\section*{Reading the capture activation energy from the best gettering temperature}

\subsection*{The data and the task}

Silicon wafers with light cobalt contamination are annealed so that dissolved Co is captured at bulk defects. Every wafer starts with the same dissolved concentration $C_0$ and the same defects. The values below were made for this exercise and are rounded as data are.

\begin{itemize}
\item The initial dissolved concentration is $C_0=$ 1.00 × 10¹³ cm$^{-3}$.
\item Anneals of fixed duration $t=$ 1800 s are made at a series of temperatures. A curve through the residual dissolved concentrations has its minimum at $T_1=$ 970 K, where the residual is $C_m=$ 7.6 × 10¹¹ cm$^{-3}$.
\item Anneals of 18000 s give the plateau on which the residual settles: $S_1=$ 2.2 × 10¹¹ cm$^{-3}$ at $T_1$, and $S_2=$ 5.0 × 10¹² cm$^{-3}$ at $T_2=$ 1070 K.
\item Each of the four concentrations has a relative standard error of 3 \%. The position of the minimum has a standard error of 3 K. These five errors are independent. Furnace temperatures and times are taken as exact.
\end{itemize}

The task is to find the activation energy and prefactor of the capture rate, the activation energy and prefactor of the solubility, and their standard errors. The capture rate is not measured at a second temperature. Its activation energy comes from the position of the minimum.

\subsection*{The model}

Let $C$ be the dissolved concentration, uniform through the wafer, and let $S$ be the solubility in equilibrium with metal at the sinks, often written $C_{\mathrm{eq}}$. The sinks are fixed: captured metal changes neither their number nor their size. Heating and cooling are taken as instantaneous. The excess over $S$ then relaxes at the capture rate $k$:
\begin{equation}
\frac{dC}{dt}=-k\,(C-S),\qquad C(t)=S+(C_0-S)\,e^{-y},\qquad y=kt .
\label{relax}
\end{equation}
With $\beta=1/(k_BT)$, the two temperature laws are
\begin{equation}
k=k_0e^{-E_m\beta},\qquad S=C_s e^{-E_s\beta},\qquad E_m>0,\quad E_s>0 .
\label{arr}
\end{equation}
The initial concentration satisfies $0<C_0<C_s$. There is then a finite temperature at which $S=C_0$. Below it the wafer is supersaturated, and this is the range considered.

\subsection*{The condition for the best temperature}

A higher temperature speeds up capture but raises the floor $S$. To find the balance, differentiate (\ref{relax}) at fixed $t$, using $dS/d\beta=-E_sS$ and $dy/d\beta=-E_my$:
\begin{equation}
\frac{dC}{d\beta}=-E_sS\,(1-e^{-y})+(C_0-S)\,E_m\,y\,e^{-y}.
\label{slope}
\end{equation}
Setting this to zero and multiplying by $e^{y}/(E_sSy)$ gives
\begin{equation}
\boxed{\;\frac{e^{y}-1}{y}=\frac{E_m}{E_s}\left(\frac{C_0}{S}-1\right)\;}
\label{opt}
\end{equation}
where $y$ and $S$ are taken at the best temperature.

To show that this is a minimum, write $r=E_m/E_s$ and define
\begin{equation}
G(\beta)=\ln\frac{e^{y}-1}{y}-\ln\left[r\left(\frac{C_0}{S}-1\right)\right].
\label{G}
\end{equation}
Equation (\ref{slope}) becomes
\begin{equation}
\frac{dC}{d\beta}=E_sS\,(1-e^{-y})\left(e^{-G}-1\right),
\label{slopeG}
\end{equation}
and differentiation of (\ref{G}) gives
\begin{equation}
\frac{dG}{d\beta}=-H,\qquad
H=E_m w+\frac{E_sC_0}{C_0-S},\qquad
w=\frac{y}{1-e^{-y}}-1 .
\label{H}
\end{equation}
Since $1-e^{-y}<y$ for $y>0$, both $w$ and $H$ are positive, so $G$ falls steadily as $\beta$ rises. It tends to $+\infty$ where $S\to C_0$, and to $-\infty$ as $T\to0$. It therefore crosses zero once. By (\ref{slopeG}), $C$ falls with $\beta$ before the crossing and rises after it. The supersaturated range contains one stationary point, and it is the minimum.

\subsection*{Solving for the parameters}

\textbf{Step 1: the solubility.} In (\ref{relax}) the residual tends to $S$ at long times, so the plateaus are read as solubilities. With $\beta_i=1/(k_BT_i)$ and $\Delta\beta=\beta_1-\beta_2$,
\begin{equation}
E_s=\frac{\Lambda}{\Delta\beta},\qquad \Lambda=\ln\frac{S_2}{S_1},\qquad C_s=S_1e^{E_s\beta_1}.
\label{Es}
\end{equation}
This gives $E_s=$ 2.79 eV and $C_s=$ 7.20 × 10²⁵ cm$^{-3}$.

\textbf{Step 2: the capture rate at $T_1$.} Solving (\ref{relax}) for $y$ gives
\begin{equation}
y_1=\ln\frac{C_0-S_1}{C_m-S_1},
\label{y}
\end{equation}
so $y_1=$ 2.90 and $k(T_1)=y_1/t=$ 0.00161 s$^{-1}$.

\textbf{Step 3: the ratio of energies.} From (\ref{y}), $e^{y_1}-1=(C_0-C_m)/(C_m-S_1)$. Inserting this in (\ref{opt}) gives
\begin{equation}
r=\frac{S_1\,(C_0-C_m)}{(C_0-S_1)(C_m-S_1)\,y_1}.
\label{r}
\end{equation}
The data give $r=$ 0.133.

\textbf{Step 4: the capture parameters.} Then
\begin{equation}
E_m=rE_s,\qquad k_0=\frac{y_1}{t}\,e^{E_m\beta_1},
\label{Em}
\end{equation}
so $E_m=$ 0.371 eV and $k_0=$ 0.137 s$^{-1}$.

\textbf{Check of the plateau.} At $T_1$ the long anneal leaves an excess $(C_0-S_1)e^{-kt_p}$, with $t_p=$ 18000 s. Relative to $S_1$ this is 1.2 × 10⁻¹¹, which is below the relative error of the reading. At $T_2$ the rate is larger, $C_0-S_2$ is smaller and $S_2$ is larger, so the relative excess is smaller still. Reading the plateaus as solubilities is consistent with the inferred rate.

\subsection*{How errors in the data carry through}

All errors are treated to first order. Let $\varepsilon_0,\varepsilon_m,\varepsilon_1,\varepsilon_2$ be the relative errors of $C_0,C_m,S_1,S_2$.

\textbf{Solubility energy.} Equation (\ref{Es}) gives
\begin{equation}
\delta E_s=\frac{\varepsilon_2-\varepsilon_1}{\Delta\beta}.
\label{dEs}
\end{equation}
With equal independent errors $u$ the standard error is $\sqrt2\,u/\Delta\beta=$ 0.038 eV.

\textbf{Concentrations in the ratio.} Taking the logarithm of (\ref{r}) and differentiating, with $y_1$ from (\ref{y}), gives $\delta\ln r=a_0\varepsilon_0+a_m\varepsilon_m+a_1\varepsilon_1$, where
\begin{align}
a_0&=\frac{C_0}{C_0-C_m}-\left(1+\frac1{y_1}\right)\frac{C_0}{C_0-S_1},\nonumber\\
a_m&=-\frac{C_m}{C_0-C_m}-\left(1-\frac1{y_1}\right)\frac{C_m}{C_m-S_1},\label{a}\\
a_1&=1+\left(1+\frac1{y_1}\right)\frac{S_1}{C_0-S_1}+\left(1-\frac1{y_1}\right)\frac{S_1}{C_m-S_1}.\nonumber
\end{align}

\textbf{Position of the minimum.} Suppose that the true minimum lies at $T^*$ and the curve puts it at $T_1=T^*+\delta T$. The readings at $T_1$ are still correct values of $C$ and $S$ at $T_1$, but (\ref{opt}) does not hold there. By (\ref{G}), the ratio computed from (\ref{r}) is the true ratio times $e^{G(\beta_1)}$. Since $G$ vanishes at the true minimum, and $\beta_1-\beta^*\approx-\delta T/(k_BT_1^2)$, equation (\ref{H}) gives
\begin{equation}
\delta\ln r=G(\beta_1)\approx\frac{H}{k_BT_1^2}\,\delta T .
\label{dT}
\end{equation}
A minimum placed too high in temperature makes $E_m$ too large.

\textbf{Capture energy.} Since $\ln E_m=\ln r+\ln E_s$, the contributions add to
\begin{equation}
\frac{\delta E_m}{E_m}=a_0\varepsilon_0+a_m\varepsilon_m+\left(a_1-\frac1\Lambda\right)\varepsilon_1+\frac{\varepsilon_2}{\Lambda}+\frac{H}{k_BT_1^2}\,\delta T .
\label{dEm}
\end{equation}

\begin{center}
\begin{tabular}{lll}
Source & Coefficient in (\ref{dEm}) & Contribution to $E_m$ (\%)\\
\hline
$C_0$ & −0.293 & 0.88\\
$C_m$ & −1.00 & 3.0\\
$S_1$ & 0.977 & 2.9\\
$S_2$ & 0.320 & 0.96\\
Position of minimum & 0.0447 K$^{-1}$ & 13
\end{tabular}
\end{center}

Adding the contributions in quadrature gives a relative standard error of 14 \%, or 0.052 eV. The position of the minimum contributes more than the four concentrations together.

The curvature of the residual shows what this position demands of the scan. Differentiating (\ref{slopeG}) at $G=0$ gives
\begin{equation}
\frac{d^2C}{d\beta^2}=E_sS\,(1-e^{-y})\,H .
\label{curv}
\end{equation}
To leading order, an offset of 3 K from the minimum raises the residual by 0.19 \%, while it changes the inferred $E_m$ by 13 \%. The first effect is quadratic in the offset and the second is linear.

The four concentration coefficients in (\ref{dEm}) sum to zero, because (\ref{Es}) and (\ref{r}) contain ratios of concentrations. A calibration factor common to all four readings therefore leaves $E_s$, $E_m$ and $k_0$ unchanged and multiplies $C_s$.

\textbf{Prefactors.} From (\ref{Es}) and (\ref{Em}),
\begin{equation}
\delta\ln C_s=\left(1-\frac{\beta_1}{\Delta\beta}\right)\varepsilon_1+\frac{\beta_1}{\Delta\beta}\,\varepsilon_2,\qquad
\delta\ln k_0=\frac{\delta y_1}{y_1}+\beta_1\,\delta E_m ,
\label{pref}
\end{equation}
with, from (\ref{y}),
\begin{equation}
\delta y_1=\frac{C_0\varepsilon_0}{C_0-S_1}-\frac{C_m\varepsilon_m}{C_m-S_1}+\left(\frac{S_1}{C_m-S_1}-\frac{S_1}{C_0-S_1}\right)\varepsilon_1 .
\label{dy}
\end{equation}
The two terms of $\delta\ln k_0$ share errors, so the coefficients of each source are added before squaring. The standard errors are 0.43 for $\ln C_s$ and 0.63 for $\ln k_0$.

\subsection*{Using the result for another anneal time}

The inferred parameters fix the best temperature for any other duration. Changing $t$ at fixed $\beta$ changes $G$ by $w\,d\ln t$. Keeping $G=0$ therefore requires
\begin{equation}
\frac{d\beta^*}{d\ln t}=\frac{w}{H}>0 ,
\label{shift}
\end{equation}
so a longer anneal has a lower best temperature. For a duration of 3600 s, solving (\ref{opt}) with the central values gives 930 K and a residual of 1.35 × 10¹¹ cm$^{-3}$.

The residual after 3600 s has a lower minimum, at a lower temperature, than the residual after 1800 s. Both are plotted against anneal temperature from (\ref{relax}), with the central parameter values and $C_0=$ 1.00 × 10¹³ cm$^{-3}$, together with the solubility $S$; vertical lines mark the two best temperatures. On the hot side both curves close on $S$, while on the cold side they stay well above it because capture is too slow.

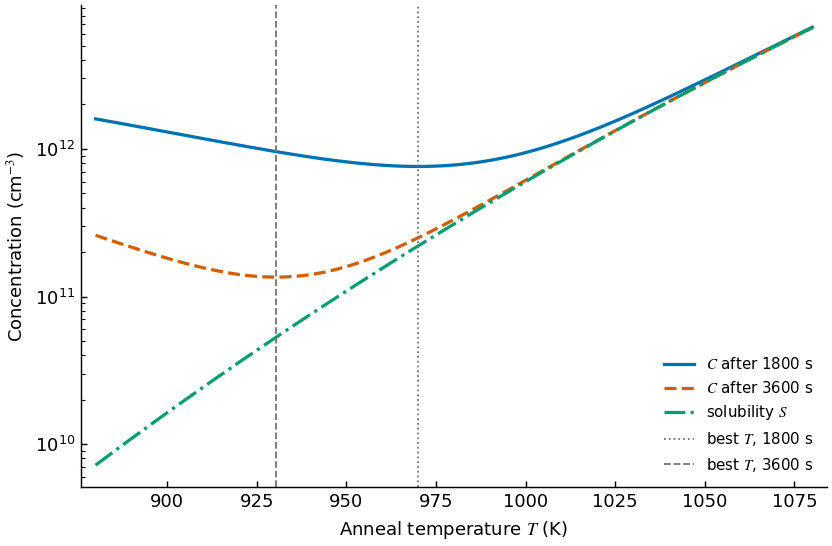

\subsection*{Answer}

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard error\\
\hline
$E_s$ & 2.79 eV & 0.038 eV\\
$E_m$ & 0.371 eV & 0.052 eV\\
$C_s$ & 7.2 × 10²⁵ cm$^{-3}$ & 0.43 in $\ln C_s$\\
$k_0$ & 0.14 s$^{-1}$ & 0.63 in $\ln k_0$
\end{tabular}
\end{center}

These are parameters of the model fitted to data made for the exercise, and not material constants of Co in Si.